Power-law saturation for gamma-distributed site reactivity

In one half-cycle of atomic layer deposition (ALD), a precursor reacts with a finite stock of surface sites. Suppose that the sites react independently and irreversibly, and that their rate constants follow a gamma distribution with mean k̄ and shape q. The fraction still unreacted after an exposure X is then

u(X) = (1 + k̄X/q)^(−q).

This page derives that law, works out its consequences for dosing, and applies it to a model of plasma-damaged silicon nitride.

1. Premises and conventions

P1. Uniform supply. The surface is flat, and the precursor partial pressure p(t) is the same at every site. The pressure is prescribed, so consumption by the surface does not alter it. The exposure is X(t) = ∫₀ᵗ p(t′) dt′, measured in Pa s.

P2. Fixed stock of irreversible sites. There are nₛ sites per unit area, all unreacted at t = 0. A site reacts at most once and binds one precursor molecule when it does. The reaction is not reversed, and no other process creates or removes sites.

P3. Independent first-order reaction. An unreacted site with rate constant k reacts during a short interval dt with probability k p(t) dt, whatever the state of the other sites. The unit of k is therefore 1/(Pa s).

P4. Frozen reactivity. The temperature is constant, and each site keeps its value of k throughout the exposure. The values for different sites are independent draws from one probability density g(k).

P5. Gamma distribution. For k > 0 the density is

g(k) = b^q k^(q−1) exp(−bk) / Γ(q),   with b = q/k̄.   (1)

Here k̄ > 0, q > 0 and Γ is the gamma function. The parameter b has the unit of an exposure. The density counts sites by number, before any of them has reacted.

We write u for the expected unreacted fraction, θ = 1 − u for the coverage, and x = k̄X for the dimensionless exposure. A "uniform surface" means a comparison surface that obeys P1 to P3 with k = k̄ at every site. Sections 2 to 7 hold for any X ≥ 0 under P1 to P5, and section 8 adds two further premises.

2. What the two parameters mean

The integrals needed below share one form. For a > 0 and λ > 0, the substitution z = λk and the definition of the gamma function give

∫₀^∞ k^(a−1) exp(−λk) dk = λ^(−a) ∫₀^∞ z^(a−1) exp(−z) dz = Γ(a)/λ^a.   (2)

With a = q and λ = b, equation (2) shows that g integrates to 1. With a = q + 1 and a = q + 2, and the recurrence Γ(a + 1) = aΓ(a), it gives the first two moments:

⟨k⟩ = q/b = k̄,

⟨k²⟩ = q(q + 1)/b² = k̄²(1 + 1/q).

The variance is ⟨k²⟩ − ⟨k⟩² = k̄²/q. Thus k̄ is the mean rate constant, and 1/√q is the standard deviation divided by the mean. A small q describes a broad distribution and a large q a narrow one.

3. Survival of a single site

Let s be the probability that a site with rate constant k is still unreacted at time t. To be unreacted at t + dt, the site must have survived until t and must then fail to react during dt. By P2 and P3,

s(t + dt) = s(t) [1 − k p(t) dt],

so that ds/dt = −k p(t) s. Because k is constant (P4), dividing by s and integrating from s(0) = 1 gives ln s = −k ∫₀ᵗ p(t′) dt′, or

s = exp(−kX).   (3)

The pressure history enters through X alone. Two pulses with different shapes and equal exposure therefore leave a site with the same survival probability.

4. Average over the sites

By the law of total probability, a site picked at random is unreacted with a probability equal to (3) averaged over g:

u(X) = ∫₀^∞ g(k) exp(−kX) dk.   (4)

Insert (1) and combine the two exponentials:

u(X) = [b^q/Γ(q)] ∫₀^∞ k^(q−1) exp[−(b + X)k] dk.

This is the integral (2) with a = q and λ = b + X. It equals Γ(q)/(b + X)^q, and the gamma functions cancel, leaving u = [b/(b + X)]^q. Dividing numerator and denominator by b and using b = q/k̄ gives the result:

u(X) = (1 + k̄X/q)^(−q),   θ(X) = 1 − (1 + k̄X/q)^(−q).   (5)

The function u starts at 1, decreases monotonically and tends to 0. The reaction is therefore self-limiting, with a limiting uptake of nₛ molecules per unit area for every q.

Equation (5) is an expectation value. In a patch of N sites, P3 and P4 make the sites independent trials, each unreacted with probability u. The number of unreacted sites is then binomial, and the unreacted fraction has the standard deviation √[u(1 − u)/N]. This scatter vanishes as N grows.

5. The sites that remain

By Bayes' rule, the density of rate constants among the unreacted sites is g(k) exp(−kX)/u(X). With (1) and (5) this becomes

g_X(k) = (b + X)^q k^(q−1) exp[−(b + X)k] / Γ(q).   (6)

It is again a gamma density of shape q, with b replaced by b + X. By section 2 its mean is

κ(X) = q/(b + X) = k̄/(1 + k̄X/q).   (7)

The mean rate constant of the remaining sites falls during the pulse. No individual site changes: the fall comes from the earlier removal of the fast sites.

Differentiating (5) gives du/dX = −k̄(1 + k̄X/q)^(−q−1) = −κu. Hence κ = −d(ln u)/dX, and (7) can be written as

1/κ = 1/k̄ + X/q.   (8)

A plot of the reciprocal of −d(ln u)/dX against X is a straight line with intercept 1/k̄ and slope 1/q, so the saturation curve determines both parameters.

Equation (5) also gives 1/(1 + k̄X/q) = u^(1/q). Therefore κ = k̄u^(1/q), and

du/dX = −k̄ u^(1 + 1/q).   (9)

Although each site reacts with first-order kinetics, the surface as a whole has the apparent reaction order 1 + 1/q. Conversely, separating the variables in (9) and integrating from u = 1 gives q[u^(−1/q) − 1] = k̄X, which is (5) again. A saturation curve by itself thus cannot distinguish gamma-distributed first-order sites from identical sites that obey a rate law of order 1 + 1/q. For q = 1 that order is 2.

6. Limiting forms

Small exposure. The Taylor expansion of (5) about x = 0 is

u = 1 − x + (1 + 1/q)x²/2 + O(x³).

The initial slope du/dX = −k̄ is that of the uniform surface. The spread of rate constants first appears in the second-order term.

Narrow distribution. Put y = x/q, so that ln u = −q ln(1 + y). As q → ∞ at fixed x, the product q ln(1 + x/q) tends to x. Hence u → exp(−x), which is the saturation law of the uniform surface.

Finite q. The logarithm ln(1 + y) is the integral of 1/(1 + v) from v = 0 to y. For y > 0 the integrand lies between 1/(1 + y) and 1, so

y/(1 + y) < ln(1 + y) < y.

The right-hand inequality gives u > exp(−x) for x > 0. The left-hand one gives, at fixed x,

∂(ln u)/∂q = y/(1 + y) − ln(1 + y) < 0.

At equal mean rate constant and equal positive exposure, a broader gamma distribution therefore leaves more sites unreacted.

Large exposure. For x > 0, taking the factor x/q out of the bracket in (5) gives

u = u_tail (1 + q/x)^(−q),   with u_tail = (q/x)^q = (b/X)^q.   (10)

The function (1 + z)^(−q) is less than 1 for z > 0. It is also convex, so it lies above its tangent at z = 0, which is 1 − qz. Setting z = q/x yields

1 − q²/x < u/u_tail < 1.   (11)

The unreacted fraction thus approaches the power law X^(−q). The ratio u/u_tail lies within δ of 1 once x ≥ q²/δ. On logarithmic axes the curve has the slope −qx/(q + x), which tends to −q and reaches half that value at X = b.

The exponent comes from the slow end of the distribution. As k → 0, the density (1) approaches b^q k^(q−1)/Γ(q). Putting this form into (4) and using (2) gives (b/X)^q, which is u_tail. By contrast, a density that vanished below some positive k_min would give u ≤ exp(−k_min X) in (4). A power law that persists to arbitrarily large exposure therefore requires sites with arbitrarily small rate constants.

7. Consequences for dosing

Let the target be an unreacted fraction ε, with 0 < ε < 1. Setting u = ε in (5) and solving for the exposure gives

X_ε = (q/k̄) [ε^(−1/q) − 1].   (12)

The uniform surface needs the exposure ln(1/ε)/k̄. Lowering ε by a factor of 10 adds the fixed amount (ln 10)/k̄ to that exposure. For the gamma distribution, X_ε + b = bε^(−1/q), so the same tightening multiplies X_ε + b by 10^(1/q).

Next consider testing for saturation by doubling the exposure. From (5), the share of the remaining sites that survives the doubling is

r = u(2X)/u(X) = [(q + x)/(q + 2x)]^q.

As x increases, r falls from 1 towards 2^(−q) and stays above that limit. On the uniform surface the corresponding ratio is exp(−x), which tends to 0.

The coverage gained by doubling is Δθ = u(X) − u(2X) = (1 − r)u(X). It follows that u(2X) = Δθ r/(1 − r). Since r/(1 − r) increases with r, and r > 2^(−q), we obtain for X > 0

u(2X) > Δθ/(2^q − 1).   (13)

For q ≤ 1 the denominator is at most 1. The fraction left unreacted after the doubling then exceeds the whole gain that the doubling produced.

8. Sticking probability and growth per cycle

P6. The precursor is an ideal gas of molecular mass m, with a Maxwell velocity distribution at temperature T. With k_B the Boltzmann constant, the Hertz–Knudsen formula gives the flux onto the surface as J = p/√(2πm k_B T).

Define the sticking probability S as the number of molecules bound per unit area and time, divided by J. By P2 the numerator is nₛ dθ/dt = −nₛ p du/dX. With (9),

S = S₀ u^(1 + 1/q),   with S₀ = nₛ k̄ √(2πm k_B T).   (14)

The parameters must satisfy S₀ ≤ 1. Equation (14) then fixes k̄ from the initial sticking probability S₀.

P7. Each bound molecule adds the same amount of film, and the co-reactant step restores the starting surface, with the same nₛ and g(k).

The growth per cycle G is then proportional to the coverage: G = G_sat(1 − u), where G_sat is its value at full coverage. Under P7, u is the fractional shortfall of the growth per cycle.

9. Numerical illustration: a model of plasma-damaged silicon nitride

We model a flat, plasma-damaged silicon nitride surface by P1 to P7, representing the damage as a spread of site rate constants. The assumed parameters are a shape q = 0.8, a site density nₛ = 4 nm⁻², an initial sticking probability S₀ = 0.001 and a precursor mass m = 100 amu. All the results below belong to this model and are not measured properties of silicon nitride. The pulse has a constant pressure p = 10 Pa at T = 600 K, so a pulse of length t delivers X = pt.

The flux is J = 1.08 × 10¹⁹ cm⁻² s⁻¹, and (14) gives k̄ = 2.69 (Pa s)⁻¹. The standard deviation of the rate constants is 1.12 times their mean, and b = 0.297 Pa s. Equations (5) and (7) give the following values, listed beside those of the uniform surface.

t (s) | x | u, gamma | u, uniform | κ/k̄
0.01 | 0.269 | 0.793 | 0.764 | 0.748
0.1 | 2.69 | 0.308 | 0.0679 | 0.229
0.3 | 8.07 | 0.146 | 3.14 × 10⁻⁴ | 0.0902
1 | 26.9 | 0.0587 | 2.10 × 10⁻¹² | 0.0289

After the pulse of 1 s, the sticking probability has fallen to 1.70 × 10⁻⁶. The power law (10) gives u_tail = 0.0601, so u/u_tail = 0.9768, above the lower bound of 0.9762 from (11). On a square patch of side 1000 nm, the standard deviation of the unreacted fraction is 1.2 × 10⁻⁴.

Doubling this pulse raises the coverage by Δθ = 0.0246 and leaves u = 0.0341. The remainder exceeds both the gain and the lower bound of 0.0332 from (13).

Equation (12) gives the pulse lengths needed to reach three targets.

ε | t, gamma (s) | t, uniform (s) | ratio
0.1 | 0.499 | 0.0856 | 5.83
0.01 | 9.38 | 0.171 | 54.8
0.001 | 167 | 0.257 | 651

To bring the growth per cycle to within a fraction 0.01 of G_sat, the model damaged surface needs a pulse of 9.38 s. That is 54.8 times the pulse needed by a uniform surface with the same site density and the same initial sticking probability.

Equation (12) turns each target ε into a pulse length, plotted here at p = 10 Pa and k̄ = 2.69 (Pa s)⁻¹ for the model surface (q = 0.8), for narrower distributions with q = 2 and q = 5, and for the uniform surface. As ε decreases, each gamma curve approaches a straight line of slope −1/q on the logarithmic axes, whereas the pulse for the uniform surface grows only as ln(1/ε). The gap between them therefore widens as the target tightens, and it widens fastest for the broadest distribution.

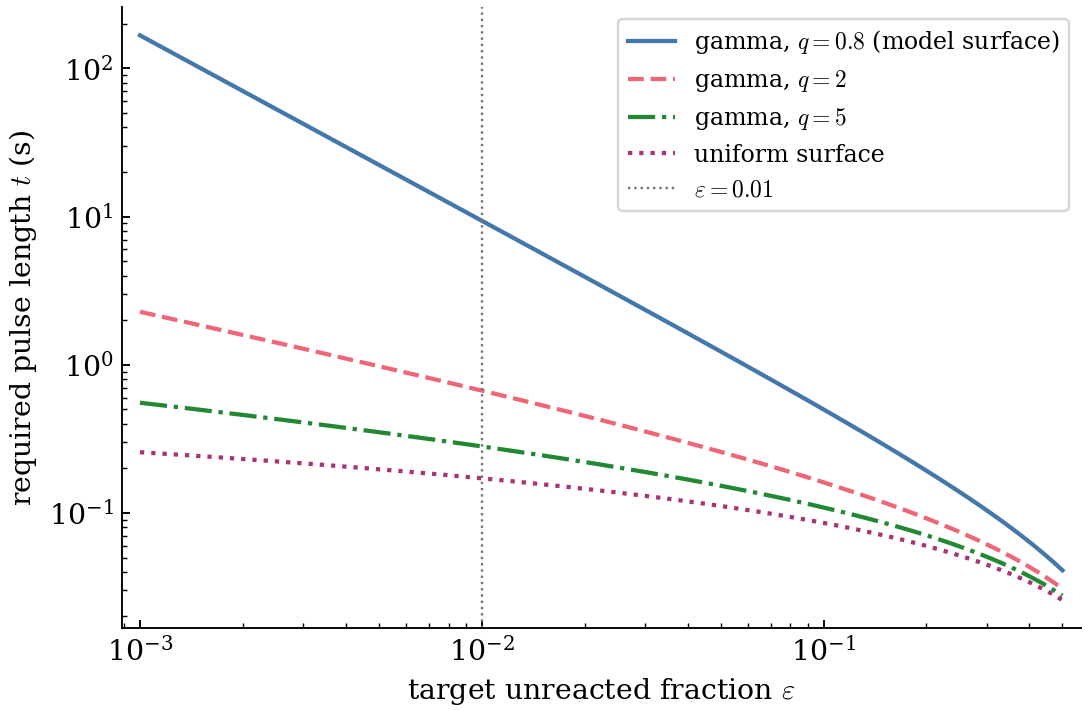

